# Threefold ambipolar diffusion of oxygen vacancies: margin comments on local neutrality

> Doubly charged oxygen vacancies of density $c$ are neutralised by much more mobile electrons, so that $n=2c$. The internal field adds twice the bare diffusive flux, and a stoichiometry gradient relaxes with the chemical diffusion coefficient $3D_V$.

## At "vacancies" and "electrons": the premises

The oxide has a uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ and a uniform temperature $T$, and all quantities vary along one coordinate $x$. Each vacancy carries the charge $+2e$ and each electron $-e$, with $e>0$. The oxide holds no other charge, and neither species is created, trapped or recharged inside it. Both are ideal dilute species: they obey Boltzmann statistics and the Einstein relation, have constant diffusion coefficients $D_V$ and $D_e$, and interact through the mean electrostatic potential $\phi$.

Write $\psi=e\phi/k_BT$, and let a prime denote $\partial/\partial x$. The particle fluxes are given by the Nernst–Planck equations,

$$J_V=-D_V\,(c'+2c\,\psi'),\qquad J_e=-D_e\,(n'-n\,\psi'). \tag{1}$$

The densities obey $\partial_t c=-J_V'$ and $\partial_t n=-J_e'$. Poisson's equation closes the system:

$$\Lambda\,\psi''=n-2c,\qquad \Lambda=\frac{\varepsilon k_BT}{e^2}. \tag{2}$$

The constant $\Lambda$ is an inverse length. The assumption examined here is local neutrality, which replaces (2) by $n=2c$ and so amounts to setting $\Lambda=0$.

## At "adds twice": where neutrality enters

Neutrality is used in two steps. First, with zero charge density everywhere, the continuity equations make the current density $e(2J_V-J_e)$ independent of $x$. If one face of the film passes no current, then $J_e=2J_V$ throughout. Second, neutrality ties the two gradients together through $n'=2c'$. Inserting both relations in (1) gives

$$\psi'=\frac{D_e-D_V}{D_e+2D_V}\,\frac{c'}{c},\qquad J_V=-\frac{3D_VD_e}{D_e+2D_V}\,c'. \tag{3}$$

For $D_e/D_V\to\infty$ the potential gradient becomes $\psi'=c'/c$. The drift flux $-2D_Vc\,\psi'$ is then $-2D_Vc'$, twice the diffusive flux, and the total is $-3D_Vc'$.

The same limit can be taken without neutrality. A finite $J_e$ with unbounded $D_e$ requires $\psi'=n'/n$, so the electrons are in Boltzmann equilibrium with the potential, and

$$J_V=-D_V\left(c'+2c\,\frac{n'}{n}\right). \tag{4}$$

The 2 in (4) is the charge number of the vacancy. Neutrality enters this equation at a single point, the replacement of $n'/n$ by $c'/c$. The threefold enhancement therefore requires the electrons to copy the relative variation of the vacancy density in full.

## At "$n=2c$": the field needs a charge

The neutral solution has $\psi=\ln c+\text{const}$. Putting it back into (2) gives the charge imbalance that sustains this potential:

$$\frac{n-2c}{2c}\simeq\lambda^2\,(\ln c)'',\qquad \lambda^2=\frac{\Lambda}{2c}=\frac{\varepsilon k_BT}{2e^2c}. \tag{5}$$

Here $\lambda$ is the screening length of electrons of density $2c$. The imbalance vanishes for a uniform or exponential profile. For a smooth profile that varies over a length $\ell$ it is of order $\lambda^2/\ell^2$, which is the small parameter behind the result.

For $\lambda\ll\ell$, the logarithm of (5) gives $\ln n=\ln 2c+\lambda^2(\ln c)''$ to first order. Its derivative, inserted in (4), yields the first correction to the flux:

$$J_V\simeq-3D_V\,c'-D_V\Lambda\,c\left[\frac{(\ln c)''}{c}\right]'. \tag{6}$$

No small amplitude has been assumed in (6). The new term contains the third derivative of $c$, so it cannot be absorbed into Fick's law with a coefficient that depends on the local density.

## At "$3D_V$": the coefficient depends on wavelength

For a small amplitude the correction can be found to all orders in $\lambda$. Take a neutral, uniform reference state with densities $c_0$ and $n_0=2c_0$ and with $\psi=0$. From here on $\lambda$ is evaluated at $c_0$. Put $c=c_0(1+u)$ with $|u|\ll1$, and $n=n_0\exp\psi\simeq n_0(1+\psi)$. Equation (2) and the vacancy continuity equation become

$$\lambda^2\psi''=\psi-u,\qquad \partial_tu=D_V\,(u+2\psi)''. \tag{7}$$

For $u\propto\sin kx$, the first equation gives $\psi=u/(1+s)$ with $s=k^2\lambda^2$. The electrons thus copy the fraction $1/(1+s)$ of the vacancy modulation. By the second equation the modulation decays at the rate $\Gamma=D(k)\,k^2$, where

$$D(k)=D_V\left(1+\frac{2}{1+s}\right)=3D_V\left(1-\frac{2s}{3}+\frac{2s^2}{3(1+s)}\right). \tag{8}$$

The first correction multiplies $3D_V$ by $1-\tfrac23k^2\lambda^2$. Linearising (6) gives $J_V=-D_Vc_0\,(3u'+2\lambda^2u''')$, which contains the same factor because $u'''=-k^2u'$.

The coefficient falls steadily from $3D_V$ at long wavelengths to $D_V$ at short ones, and it passes $2D_V$ at $k\lambda=1$. Its fractional reduction is

$$\delta=1-\frac{D(k)}{3D_V}=\frac23\,\frac{s}{1+s}. \tag{9}$$

The first-order value $2s/3$ therefore overstates the reduction by the factor $1+s$. The charge density is $en_0(u-\psi)=en_0u\,s/(1+s)$, so $\delta$ is two thirds of the fraction of the modulated vacancy charge that is left uncompensated.

## At "much more mobile": speed does not restore neutrality

Keep $D_e$ finite and write $n=n_0(1+w)$. Poisson's equation reads $\lambda^2\psi''=w-u$, and the electrons obey $\partial_tw=D_e\,(w-\psi)''$. The amplitudes of a sinusoidal modulation then satisfy

$$\frac{d}{dt}\begin{pmatrix}u\\ w\end{pmatrix}=-\frac{1}{\lambda^2}\begin{pmatrix}D_V(s+2)&-2D_V\\ -D_e&D_e(s+1)\end{pmatrix}\begin{pmatrix}u\\ w\end{pmatrix}.$$

The determinant gives the product of the two decay rates, $D_VD_e\,s(s+3)/\lambda^4$, and the trace gives their sum. To leading order in the ratio of the rates, the slower one is the product divided by the sum:

$$\Gamma\simeq k^2\,\frac{D_VD_e\,(s+3)}{D_V(s+2)+D_e(s+1)}. \tag{10}$$

The ratio of the rates tends to zero both for $s\to0$ and for $D_e/D_V\to\infty$. The first limit returns the coefficient in (3), and the second returns (8). The value $3D_V$ needs both limits. A larger $D_e$ brings the electrons to their equilibrium distribution sooner, but that distribution follows from the first equation of (7), which contains no diffusion coefficient. The limit $D_e/D_V\to\infty$ is kept in all that follows.

## At "a stoichiometry gradient": a film beneath a getter

Let a model ZrO₂ film occupy $0<x<L$, with the Ti getter at $x=0$. The getter is treated as a reservoir of both oxygen and electrons, in equilibrium with the adjoining face. Removing one oxygen atom leaves one vacancy and two electrons, so the law of mass action fixes $cn^2$ at that face. The electronic contact fixes $n$ there separately.

We assume that these two conditions give $c=c_0$ and $n=2c_0$ at $x=0$, so that the final state is uniform and has no built-in space charge. The face at $x=L$ is assumed to block both species and to be free of field. The boundary conditions are then

$$u=\psi=0\ \text{ at }x=0,\qquad u'=\psi'=0\ \text{ at }x=L.$$

They are met by the modes $\sin k_mx$ with $k_m=(m+\tfrac12)\pi/L$ and $m=0,1,2,\dots$ The rate $\Gamma$ increases with $k$, so $m=0$ is the slowest mode. Its value of $s$ is

$$s_0=\frac{\pi^2\lambda^2}{4L^2}=\frac{\pi^2\varepsilon k_BT}{8e^2c_0L^2}. \tag{11}$$

The film starts with a small uniform vacancy deficit, $u=-\eta$ with $0<\eta\ll1$, and vacancies spread into it from the getter. A deficit in the slowest mode has a negative charge density: the electrons have entered ahead of the vacancies. By Gauss's law the Ti carries the opposite charge.

A unit constant has the expansion coefficients $2/(Lk_m)$ in these modes, and each mode has the mean value $1/(Lk_m)$ over the film. The fraction of the deficit filled at time $t$ is therefore

$$Q(t)=1-\sum_{m=0}^{\infty}\frac{2}{L^2k_m^2}\exp\!\left[-D(k_m)\,k_m^2\,t\right]. \tag{12}$$

Every weight in the sum is positive and every $D(k_m)$ is below $3D_V$. Local neutrality thus overestimates the filling at each $t>0$.

## At "relaxes": one time for the whole film

Define the mean filling time as $\tau=\int_0^\infty(1-Q)\,dt$. Let $U(x)$ and $\Psi(x)$ be the integrals of $-u/\eta$ and $-\psi/\eta$ over all $t>0$, so that $\tau$ is the mean of $U$ over the film. Integrating (7) over time gives

$$D_V\,(U+2\Psi)''=-1,\qquad \lambda^2\Psi''=\Psi-U.$$

With the boundary conditions, the first equation yields $U+2\Psi=P$, where $P=x(2L-x)/(2D_V)$. Eliminating $\Psi$ from the second leaves $\lambda^2U''=3U-P-\lambda^2/D_V$. The solution with $U(0)=0$ and $U'(L)=0$ is

$$U=\frac{P}{3}+\frac{2\lambda^2}{9D_V}\left[1-\frac{\cosh\big(\sqrt3\,(L-x)/\lambda\big)}{\cosh\big(\sqrt3\,L/\lambda\big)}\right].$$

Its mean over the film is

$$\tau=\tau_0\left[1+\frac{2\lambda^2}{L^2}\left(1-\frac{\tanh y}{y}\right)\right],\qquad \tau_0=\frac{L^2}{9D_V},\qquad y=\frac{\sqrt3\,L}{\lambda}. \tag{13}$$

Here $\tau_0$ is the prediction of local neutrality. For $\lambda\ll L$ the first relative correction is $2\lambda^2/L^2$, and the next is $-(2/\sqrt3)\,\lambda^3/L^3$. The cubic term comes from a layer of thickness $\lambda/\sqrt3$ at the getter. That thickness is the Debye length of both species together, since $n_0+4c_0=3n_0$. For $\lambda\gg L$, equation (13) tends to $3\tau_0$, the time for vacancies that diffuse with no help from the field.

## At the film thickness: the size of the correction

Take $L$ = 50 nm. The assumed parameters of the model are $T$ = 700 K, $\varepsilon_r$ = 25, $c_0$ = 10¹⁸ cm⁻³ and $D_V$ = 10⁻¹⁴ cm²/s. The numbers below belong to this model and are not properties of real ZrO₂ or Ti.

The screening length is $\lambda$ = 6.46 nm, which gives $s_0$ = 0.0411. The first correction lowers the coefficient of the slowest mode by 2.74 %. The full expression (9) gives 2.63 %, so the enhancement factor is 2.92 in place of 3. The mean filling time rises from $\tau_0$ = 278 s to $\tau$ = 286 s, an increase of 3.09 %.

The higher modes are affected more strongly. Their enhancement factors are 2.46 for $m=1$ and 1.99 for $m=2$, where the field contribution is down to about half of its neutral value. These modes weigh most in the early change of $Q$, as (12) shows:

| $t$ (s) | $Q$ with neutrality | $Q$ with Poisson's equation | Relative shortfall (%) |
|---|---|---|---|
| 1 | 0.0391 | 0.0278 | 29 |
| 10 | 0.124 | 0.107 | 13 |
| 100 | 0.391 | 0.382 | 2.3 |

Both $\delta$ and $\tau/\tau_0$ are independent of $D_V$. By (11) and (13), they depend on the film through the combination $c_0L^2/(\varepsilon T)$. Two further assumed densities, with the other parameters unchanged, give this comparison:

| $c_0$ (cm⁻³) | $\lambda$ (nm) | $s_0$ | $D(k_0)/D_V$ | $2\lambda^2/L^2$ | $\tau/\tau_0-1$ |
|---|---|---|---|---|---|
| 10¹⁸ | 6.46 | 0.0411 | 2.92 | 0.0333 | 0.0309 |
| 10¹⁷ | 20.4 | 0.411 | 2.42 | 0.333 | 0.255 |
| 10¹⁶ | 64.6 | 4.11 | 1.39 | 3.33 | 1.17 |

In the last row $s_0>1$, so the power series of (8) in $s$ diverges and the closed form is needed. The coefficient of the slowest mode there is closer to $D_V$ than to $3D_V$.

The enhancement factor of the slowest mode, $D(k_0)/D_V$, is compared in the figure with that of the whole film, $3\tau_0/\tau$, as $c_0$ varies at $L$ = 50 nm, $T$ = 700 K and $\varepsilon_r$ = 25. Both rise from 1, where the field gives no help, towards the neutral value 3, and the slowest mode passes 2 at the marked density where $s_0=1$. The factor of the whole film lies slightly lower because $\tau$ also includes the higher modes, whose coefficients are smaller.

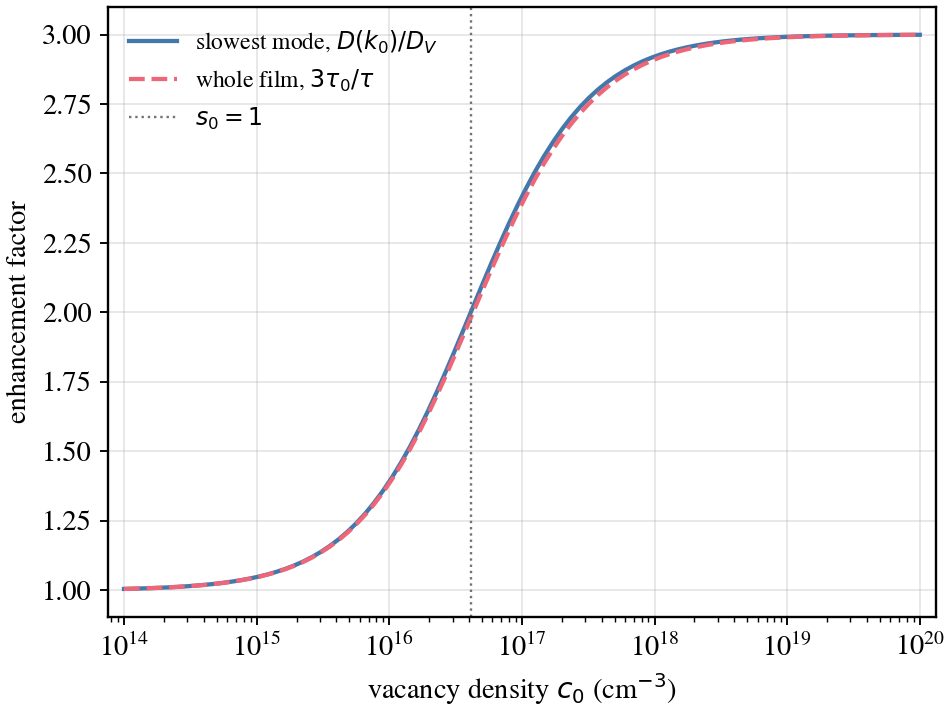

Solving (9) for the density shows that the reduction in the slowest mode stays below a tolerance $f<\tfrac23$ when

$$c_0>\frac{\pi^2\Lambda}{4L^2}\,\frac{2-3f}{6f}. \tag{14}$$

This condition rests on ideal, fully ionised species, fast electrons, a small deficit and the stated boundary conditions. Under those premises, the slowest mode of the 50 nm model film has a coefficient within 1 % of $3D_V$ for $c_0$ above 2.7 × 10¹⁸ cm⁻³. The threefold enhancement drops to a twofold one at $s_0=1$, which corresponds to $c_0$ = 4.1 × 10¹⁶ cm⁻³.